# Level positions and widths at a curve crossing of intermediate strength

When a repulsive potential curve of a diatomic molecule crosses the outer limb of a bound one, the coupling between them turns the bound levels above the crossing energy into resonances. We derive Child's semiclassical formulas for their positions and widths. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The nuclei have reduced mass $\mu$, separation $R$ and no rotational angular momentum. Two diabatic electronic states $|1\rangle$ and $|2\rangle$ of the same symmetry are treated as independent of $R$. Their nuclear wave functions obey

$$
-\frac{\hbar^2}{2\mu}\frac{d^2}{dR^2}\begin{pmatrix}\psi_1\\ \psi_2\end{pmatrix}+\begin{pmatrix}V_1&W\\ W&V_2\end{pmatrix}\begin{pmatrix}\psi_1\\ \psi_2\end{pmatrix}=E\begin{pmatrix}\psi_1\\ \psi_2\end{pmatrix}, \tag{1}
$$

with a constant coupling $W>0$. The curve $V_1(R)$ is repulsive and $V_2(R)$ has a well. They cross once, at $R_x$ on the outer limb of the well, where both equal $V_x$. The slope difference there is $F=d(V_2-V_1)/dR>0$, and the speed $v$ at the crossing is defined by $\mu v^2/2=E-V_x$.

The eigenvalues of the potential matrix are the adiabatic curves

$$
V_\pm=\frac{V_1+V_2}{2}\pm\sqrt{\frac{(V_1-V_2)^2}{4}+W^2}. \tag{2}
$$

The time dependence is $e^{-iEt/\hbar}$. A resonance is a solution with no incoming wave at large $R$, at a complex energy $\mathcal E=E_r-i\Gamma/2$. Its probability decays as $e^{-\Gamma t/\hbar}$, so $\Gamma$ is the full width and $\hbar/\Gamma$ the lifetime.

We use four premises.

- **(A) Geometry.** The energy lies above $V_x$. The upper curve $V_+$ has two turning points, $a_+<R_x<b$. The lower curve $V_-$ has one, $a_-<R_x$, and is open towards large $R$.
- **(B) Semiclassical motion.** Outside a zone around $R_x$, the two adiabatic components propagate independently in WKB form. Each curve is locally linear at its turning points, and the wave decays beyond them.
- **(C) Localised crossing.** We have $W\ll E-V_x$, and the zone length $\ell=\max(2W/F,\sqrt{\hbar v/F})$ is short compared with the distances from $R_x$ to the turning points. Across the zone the speed is constant and $V_2-V_1=F(R-R_x)$.
- **(D) Narrow energy window.** Over the energies considered, the parameters of the passage through the zone are constant and the phase integrals are linear in the energy.

## 2. The non-adiabatic coupling

The adiabatic electronic states are

$$
|+\rangle=\cos\vartheta\,|1\rangle+\sin\vartheta\,|2\rangle,\qquad |-\rangle=-\sin\vartheta\,|1\rangle+\cos\vartheta\,|2\rangle,
$$

with $\cot2\vartheta=(V_1-V_2)/2W$ and $0<\vartheta<\pi/2$. Well to the left of the crossing, $|+\rangle\to|1\rangle$ and $|-\rangle\to|2\rangle$. Well to the right, $|+\rangle\to|2\rangle$ and $|-\rangle\to-|1\rangle$.

> **Predict.** The adiabatic states are coupled through their dependence on $R$. Does the peak of this coupling rise or fall when $W$ is reduced?

With (C), $\vartheta=\pi/4+\tfrac12\arctan[F(R-R_x)/2W]$, and differentiation gives

$$
\Big\langle -\Big|\frac{d}{dR}\Big|+\Big\rangle=\frac{d\vartheta}{dR}=\frac{WF}{4W^2+F^2(R-R_x)^2}. \tag{3}
$$

This is a Lorentzian of height $F/4W$ and half-width $2W/F$. The peak rises as $W$ falls, because the same rotation of the electronic state by $\pi/2$ takes place over a shorter distance.

## 3. Waves outside the crossing zone

Define the wave numbers $k_\pm=\sqrt{2\mu(E-V_\pm)}/\hbar$ and the local speeds $v_\pm=\hbar k_\pm/\mu$. By (B), the adiabatic components on either side of the zone are

$$
\psi_\pm=\frac{1}{\sqrt{v_\pm}}\left[A_\pm\exp\Big(i\int_{R_x}^R k_\pm\,dR'\Big)+B_\pm\exp\Big(-i\int_{R_x}^R k_\pm\,dR'\Big)\right].
$$

The outward flux is $|A_\pm|^2$ and the inward flux is $|B_\pm|^2$. Superscripts L and R distinguish the amplitudes to the left and right of the zone. The three segments that end at a turning point have the phase integrals

$$
\alpha_\pm=\int_{a_\pm}^{R_x}k_\pm\,dR,\qquad \gamma=\int_{R_x}^{b}k_+\,dR .
$$

> **Predict.** A wave leaves the zone, reflects at a turning point and returns. By what factor is its amplitude multiplied?

The WKB connection formula at a linear left turning point $a$ gives a standing wave proportional to $\cos(\int_a^R k\,dR'-\pi/4)$. Splitting the integral at $R_x$ shows that $A\propto e^{i(\alpha-\pi/4)}$ and $B\propto e^{-i(\alpha-\pi/4)}$, with the same constant. At the right turning point the standing wave is $\cos(\int_R^b k\,dR'-\pi/4)$, and the roles of $A$ and $B$ are exchanged. Hence

$$
A_\pm^{\rm L}=-i\,e^{2i\alpha_\pm}B_\pm^{\rm L},\qquad B_+^{\rm R}=-i\,e^{2i\gamma}A_+^{\rm R}. \tag{4}
$$

Each excursion contributes twice its phase integral and a factor $-i$ for the reflection.

## 4. Passage through the zone

For an outgoing wave in the zone, write $\psi_j=c_j(R)\,e^{i\mu v(R-R_x)/\hbar}$ with slowly varying $c_j$. Under (C) we replace the mean of $V_1$ and $V_2$ by $V_x$ and drop the second derivatives of $c_j$. With $t=(R-R_x)/v$, equation (1) becomes

$$
i\hbar\frac{d}{dt}\begin{pmatrix}c_1\\ c_2\end{pmatrix}=\begin{pmatrix}-Fvt/2&W\\ W&Fvt/2\end{pmatrix}\begin{pmatrix}c_1\\ c_2\end{pmatrix}.
$$

This is the Landau–Zener problem, with a linear sweep and constant coupling. To first order in the splitting, $k_\pm=\mu v/\hbar\mp(V_+-V_-)/2\hbar v$, so its adiabatic dynamical phases are those already contained in the WKB exponentials. The Landau–Zener solution, with the state signs of Section 2, then connects the amplitudes as

$$
\begin{pmatrix}A_+^{\rm R}\\ A_-^{\rm R}\end{pmatrix}=N\begin{pmatrix}A_+^{\rm L}\\ A_-^{\rm L}\end{pmatrix},\qquad N=\begin{pmatrix}\sqrt Q\,e^{-i\phi}&\sqrt P\\ -\sqrt P&\sqrt Q\,e^{i\phi}\end{pmatrix}, \tag{5}
$$

where

$$
P=e^{-2\pi\delta},\qquad Q=1-P,\qquad \delta=\frac{W^2}{\hbar vF},
$$

$$
\phi=\frac{\pi}{4}+\delta(\ln\delta-1)+\arg\Gamma_{\rm E}(1-i\delta). \tag{6}
$$

Here $P$ is the probability of staying on the same diabatic curve, which means changing adiabatic curve, and $Q$ is the probability of staying on the same adiabatic curve. In the Stokes phase $\phi$, $\Gamma_{\rm E}$ is Euler's gamma function, with its argument continued from zero at $\delta=0$. Intermediate coupling means that we keep both $P$ and $Q$ without expanding in either.

> **Predict.** Which matrix describes the inward passage: $N$, its inverse or its transpose?

Equation (1) is real at real energy, so the complex conjugate of a solution is a solution. Conjugation exchanges outward and inward waves, which gives $B^{\rm R}=N^*B^{\rm L}$ for the column vectors of amplitudes. Since $N$ is unitary, the inverse of $N^*$ is the transpose:

$$
B^{\rm L}=N^{\mathsf T}B^{\rm R}. \tag{7}
$$

## 5. The resonance condition

> **Predict.** A wave starts inward on the upper curve, to the right of the crossing. By how many routes can it return to its starting point in one round trip, and with what weights?

A resonance has no incoming wave in the open channel, so $B_-^{\rm R}=0$. Choose the normalisation $B_+^{\rm R}=1$. The inward passage (7) gives

$$
B_+^{\rm L}=\sqrt Q\,e^{-i\phi},\qquad B_-^{\rm L}=\sqrt P .
$$

The inner reflections (4) turn these into

$$
A_+^{\rm L}=-i\sqrt Q\,e^{i(2\alpha_+-\phi)},\qquad A_-^{\rm L}=-i\sqrt P\,e^{2i\alpha_-}.
$$

The outward passage (5) recombines them:

$$
A_+^{\rm R}=-i\left[Pe^{2i\alpha_-}+Qe^{2i(\alpha_+-\phi)}\right],
$$

$$
A_-^{\rm R}=-i\sqrt{PQ}\,e^{i\phi}\left[e^{2i\alpha_-}-e^{2i(\alpha_+-\phi)}\right]. \tag{8}
$$

There are two routes. One passes diabatically both ways, turns at $a_-$ and has weight $P$. The other stays on $V_+$, turns at $a_+$ and has weight $Q$. Define their phases

$$
\beta_2=\alpha_-+\gamma,\qquad \beta_+=\alpha_++\gamma-\phi . \tag{9}
$$

The reflection at $b$ must reproduce the starting amplitude, so $-ie^{2i\gamma}A_+^{\rm R}=1$. Inserting (8) and using $(-i)^2=-1$ gives the resonance condition

$$
\boxed{P\,e^{2i\beta_2}+(1-P)\,e^{2i\beta_+}=-1.} \tag{10}
$$

For real phases, the second line of (8) gives the flux that escapes per unit starting flux:

$$
|A_-^{\rm R}|^2=4PQ\sin^2(\beta_2-\beta_+). \tag{11}
$$

## 6. Two ladders of levels

Setting $P=1$ or $P=0$ in (10) leaves a Bohr–Sommerfeld rule for one route. For any $P$, we use these two rules to define reference levels $E_2$ and $E_+$:

$$
\beta_2(E_2)=\left(n_2+\tfrac12\right)\pi,\qquad \beta_+(E_+)=\left(n_++\tfrac12\right)\pi ,
$$

with integers $n_2$ and $n_+$. The adiabatic levels $E_+$ belong to the well in $V_+$ and include the Stokes phase. The diabatic levels $E_2$ belong to the path that follows $V_-$ inside $R_x$ and $V_+$ outside it; this path tends to $V_2$ as $W\to0$.

> **Predict.** For $0<P<1$, can (10) have a real root, that is, a level of zero width?

At real energy the real part of (10) reads $P\cos2\beta_2+Q\cos2\beta_+=-1$. The weights are positive and add to one, and neither cosine is less than $-1$, so both cosines must equal $-1$. Conversely, if both do, (10) is satisfied. A real root therefore exists if and only if a diabatic and an adiabatic level coincide. The two contributions to the escaping wave in (8) then cancel.

To move away from coincidence we need the energy dependence of the phases. Since $\partial k_\pm/\partial E=1/\hbar v_\pm$, and $\phi$ is constant by (D),

$$
\frac{d\beta_j}{dE}=\frac{\tau_j}{2\hbar}=\frac{\pi}{\hbar\omega_j},\qquad j=2,+ .
$$

The motion of the turning points contributes nothing, because the wave number vanishes there. The periods $\tau_j=2\pi/\omega_j$ of the two routes are

$$
\tau_2=2\int_{a_-}^{R_x}\frac{dR}{v_-}+2\int_{R_x}^{b}\frac{dR}{v_+},\qquad \tau_+=2\int_{a_+}^{b}\frac{dR}{v_+}. \tag{12}
$$

Select one level from each ladder and call their detuning $\Delta=E_2-E_+$. By (D), continued to complex energy, $2\beta_j=(2n_j+1)\pi+\theta_j$ with $\theta_j=\tau_j(\mathcal E-E_j)/\hbar$. Condition (10) becomes

$$
Pe^{i\theta_2}+Qe^{i\theta_+}=1. \tag{13}
$$

At $\Delta=0$ it has the root $\mathcal E=E_+$. The derivative of its left side with respect to $\mathcal E$ is $i\bar\tau/\hbar$ there, where

$$
\bar\tau=P\tau_2+Q\tau_+
$$

is the mean period. This derivative is nonzero, so the implicit function theorem gives a unique nearby root as a power series in $\Delta$.

## 7. First order: the position

> **Predict.** The resonance will lie between $E_2$ and $E_+$. Are the weights of the two levels simply $P$ and $Q$?

Expand the exponentials in (13) and use $P+Q=1$:

$$
i(P\theta_2+Q\theta_+)-\tfrac12\left(P\theta_2^2+Q\theta_+^2\right)=O(\Delta^3). \tag{14}
$$

At first order the first bracket vanishes:

$$
P\tau_2(\mathcal E-E_2)+Q\tau_+(\mathcal E-E_+)=0 .
$$

The root is real at this order, and each weight is a probability multiplied by a period. Define

$$
u=\frac{1-P}{P},\qquad x=\frac{Q\tau_+}{P\tau_2}=u\,\frac{\omega_2}{\omega_+}.
$$

Dividing by $P\tau_2$ and solving gives

$$
\boxed{E_r=\frac{E_2+xE_+}{1+x}.} \tag{15}
$$

## 8. Second order: the width

> **Predict.** What is the lowest power of $\Delta$ that can appear in $\Gamma$?

The first-order root is real, so the width starts at order $\Delta^2$ or higher. To find it, note that $1+x=\bar\tau/P\tau_2$, so that (15) gives

$$
E_r-E_2=-\frac{Q\tau_+}{\bar\tau}\Delta,\qquad E_r-E_+=\frac{P\tau_2}{\bar\tau}\Delta .
$$

Write $\mathcal E$ as the value (15) plus a correction $z$ of order $\Delta^2$. The two phases become

$$
\theta_2=-Q\eta+\frac{\tau_2z}{\hbar},\qquad \theta_+=P\eta+\frac{\tau_+z}{\hbar},\qquad \eta=\frac{\tau_2\tau_+\Delta}{\hbar\bar\tau}.
$$

The dimensionless detuning $\eta$ is the expansion parameter, and near coincidence means $|\eta|\ll1$.

In the first bracket of (14) the terms in $\eta$ cancel, leaving $\bar\tau z/\hbar$. In the second bracket the terms containing $z$ are of third order or higher, and the rest is $PQ^2\eta^2+QP^2\eta^2=PQ\eta^2$. Thus

$$
\frac{i\bar\tau z}{\hbar}-\frac12PQ\eta^2=0,\qquad z=-\frac{i\hbar PQ\eta^2}{2\bar\tau}.
$$

The correction is imaginary. It leaves the position (15) unchanged, and $z=-i\Gamma/2$ gives

$$
\Gamma=\frac{\hbar}{\bar\tau}PQ\eta^2=PQ\,\frac{\tau_2^2\tau_+^2}{\bar\tau^3}\,\frac{\Delta^2}{\hbar}. \tag{16}
$$

To express this through $x$, substitute $\bar\tau=P\tau_2(1+x)$:

$$
\Gamma=\frac{Q\tau_+}{P\tau_2}\cdot\frac{\tau_+}{P\tau_2}\cdot\frac{\tau_2\Delta^2}{\hbar(1+x)^3}.
$$

The first factor is $x$. Since $1/P=1+u$, the second is $(1+u)\omega_2/\omega_+=x+\omega_2/\omega_+$. With $\tau_2=2\pi/\omega_2$ we obtain

$$
\boxed{\Gamma=\frac{2\pi x\,(x+\omega_2/\omega_+)\,(E_2-E_+)^2}{\hbar\omega_2\,(1+x)^3}.} \tag{17}
$$

Equations (15) and (17) are Child's formulas. They hold under premises (A) to (D) for $|\eta|\ll1$, and the width vanishes at $E_2=E_+$, as Section 6 requires.

A symmetry fixes the order of the next terms. If $w=\mathcal E-E_+$ solves (13) for the detuning $\Delta$, complex conjugation shows that $-w^*$ solves it for $-\Delta$. By uniqueness of the root, $\operatorname{Re}w$ is odd in $\Delta$ and $\operatorname{Im}w$ is even. The remainder in (15) is therefore $O(\Delta^3)$, and that in (17) is $O(\Delta^4)$.

## 9. Three checks

### Flux balance

> **Predict.** The decay rate is the escaping flux divided by the stored probability. Which factors of (16) play these two roles?

At the position (15), $2(\beta_2-\beta_+)$ equals $\theta_2-\theta_+=-\eta$ up to a multiple of $2\pi$. The escaping flux (11) is then $PQ\eta^2$ to leading order.

Averaged over the WKB oscillations, the probability stored in a segment is its flux multiplied by the time needed to go out and back. To leading order the outer segment carries flux $1=P+Q$, the inner segment on $V_-$ carries $P$, and the inner segment on $V_+$ carries $Q$. By (12) the total is $P\tau_2+Q\tau_+=\bar\tau$. Hence $\Gamma/\hbar=PQ\eta^2/\bar\tau$, in agreement with (16). The same count identifies $x$ as the ratio of the probabilities stored on the adiabatic and diabatic routes.

### Weak and strong coupling

> **Predict.** At fixed detuning and frequencies, does the width keep growing as $P$ falls from one to zero?

For $Q\to0$ we have $x\to0$ and $\bar\tau\to\tau_2$, so

$$
E_r\to E_2,\qquad \Gamma\simeq\frac{2\pi Q\,\omega_2\Delta^2}{\hbar\omega_+^2}.
$$

For $P\to0$ we have $x\to\infty$ and $\bar\tau\to\tau_+$, so

$$
E_r\to E_+,\qquad \Gamma\simeq\frac{2\pi P\,\omega_+\Delta^2}{\hbar\omega_2^2}.
$$

The width vanishes at both ends, because each escaping contribution in (8) needs one diabatic and one adiabatic passage.

### The root without expansion

The two terms on the left of (13) have the moduli

$$
p=Pe^{\Gamma\tau_2/2\hbar},\qquad q=Qe^{\Gamma\tau_+/2\hbar}.
$$

They add to $1$, so they form a triangle with sides $p$, $q$ and $1$ in the complex plane. For small positive $\Delta$ we have $E_+<E_r<E_2$, and the law of cosines gives the two angles at the unit side:

$$
\frac{\tau_+(E_r-E_+)}{\hbar}=\arccos\frac{1+q^2-p^2}{2q},\qquad \frac{\tau_2(E_2-E_r)}{\hbar}=\arccos\frac{1+p^2-q^2}{2p}. \tag{18}
$$

Multiplying each equation by $\hbar/\tau_j$ and adding eliminates $E_r$. This leaves one real equation that relates $\Gamma$ to $\Delta$. Its root, inserted in the first equation, gives $E_r$.

## 10. Illustration: model A 0⁺ levels with the masses of LiI and NaI

Take a model alkali iodide with a covalent state $|1\rangle$ and an ion-pair state $|2\rangle$, both of symmetry $0^+$, and label the upper adiabatic curve A $0^+$. Let

$$
V_1=V_0e^{-R/\rho},\qquad V_2=V_0e^{-R/\rho}+D-\frac{C}{R},\qquad C=\frac{e^2}{4\pi\varepsilon_0},
$$

where the $e$ in $C$ is the elementary charge. The assumed parameters are $V_0$ = 3000 eV, $\rho$ = 0.35 Å, $D$ = 2 eV and $W$ = 0.05 eV. We use the same curves for both molecules, so the comparison isolates the effect of mass, and all results are the model's. The given masses are 7.016 amu for Li, 22.99 amu for Na and 126.9 amu for I.

The curves cross at $R_x=C/D$ = 7.20 Å, with $F=D^2/C$ = 0.278 eV/Å. Centre the energy window at $E_0$ = 0.8 eV above the asymptote of $V_1$. The turning points of (2) are then $a_-$ = 2.22 Å, $a_+$ = 2.88 Å and $b$ = 12.0 Å. For premise (C), $W/(E_0-V_x)$ = 0.063, and for both masses $\ell$ is less than a tenth of the distance to the nearest turning point.

We evaluate $P$, $\phi$ and the periods (12) at $E_0$. The adiabatic level nearest $E_0$ follows from the linear phase:

$$
E_+=E_0+\hbar\omega_+\left[n_++\tfrac12-\beta_+(E_0)/\pi\right].
$$

To set up a near coincidence, we add to $\beta_2$ an assumed constant of magnitude at most $\pi/2$. It is chosen for each molecule to give the same assumed detuning, $\Delta$ = 0.1 meV.

> **Predict.** Which molecule has its resonance closer to $E_+$, and which has the narrower one?

At fixed curves and energy all speeds scale as $\mu^{-1/2}$, so $\delta$ and both periods scale as $\mu^{1/2}$. The heavier molecule has the smaller $P$, while the ratio $\omega_2/\omega_+$ = 1.08 is common to both.

| Quantity | LiI model | NaI model |
|---|---|---|
| $\mu$ (amu) | 6.65 | 19.5 |
| $\delta$ | 0.284 | 0.486 |
| $P$ | 0.168 | 0.0473 |
| $\phi$ (rad) | 0.299 | 0.188 |
| $\hbar\omega_2$ (meV) | 6.62 | 3.87 |
| $\hbar\omega_+$ (meV) | 6.11 | 3.57 |
| $n_+$ | 110 | 189 |
| $E_+$ (meV) | 797.9 | 799.1 |
| $x$ | 5.36 | 21.8 |
| $\eta$ | 0.0961 | 0.163 |
| $E_r-E_+$ from (15) (meV) | 0.01572 | 0.004384 |
| $E_r-E_+$ from (18) (meV) | 0.01571 | 0.004367 |
| $\Gamma$ from (17) (meV) | 0.001274 | 6.830 × 10⁻⁴ |
| $\Gamma$ from (18) (meV) | 0.001273 | 6.818 × 10⁻⁴ |
| $\hbar/\Gamma$ from (17) (ps) | 517 | 964 |

The shifts and widths from Child's formulas agree with the unexpanded root to within 1 percent. Both resonances have $x>1$ and so lie nearer the A $0^+$ level than the diabatic level. The NaI model has the larger $x$ and the smaller shift from $E_+$.

Two factors in (16) compete in the width. On going from the LiI mass to the NaI mass, the time factor $\tau_2^2\tau_+^2/\bar\tau^3$ is multiplied by 1.66, while $PQ$ is multiplied by 0.322. The fall in $PQ$ prevails: at equal detuning, the width in the NaI model is 0.536 times that in the LiI model.

A single maximum near $P=1/2$ marks each curve of the width (16) against $P$, drawn at $\Delta$ = 0.1 meV with the periods held at their LiI or NaI values. At equal $P$ the NaI curve is higher by the square root of the ratio of reduced masses, a factor of 1.71. The points show the unexpanded widths from (18): the NaI model, at $P$ = 0.0473, lies so much further down the strong-coupling side than the LiI model, at $P$ = 0.168, that its resonance is the narrower one.

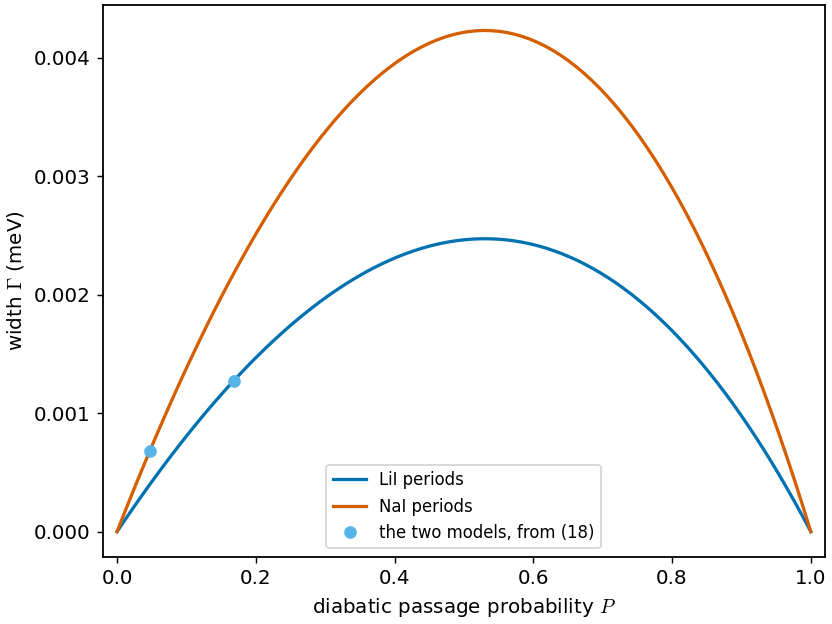

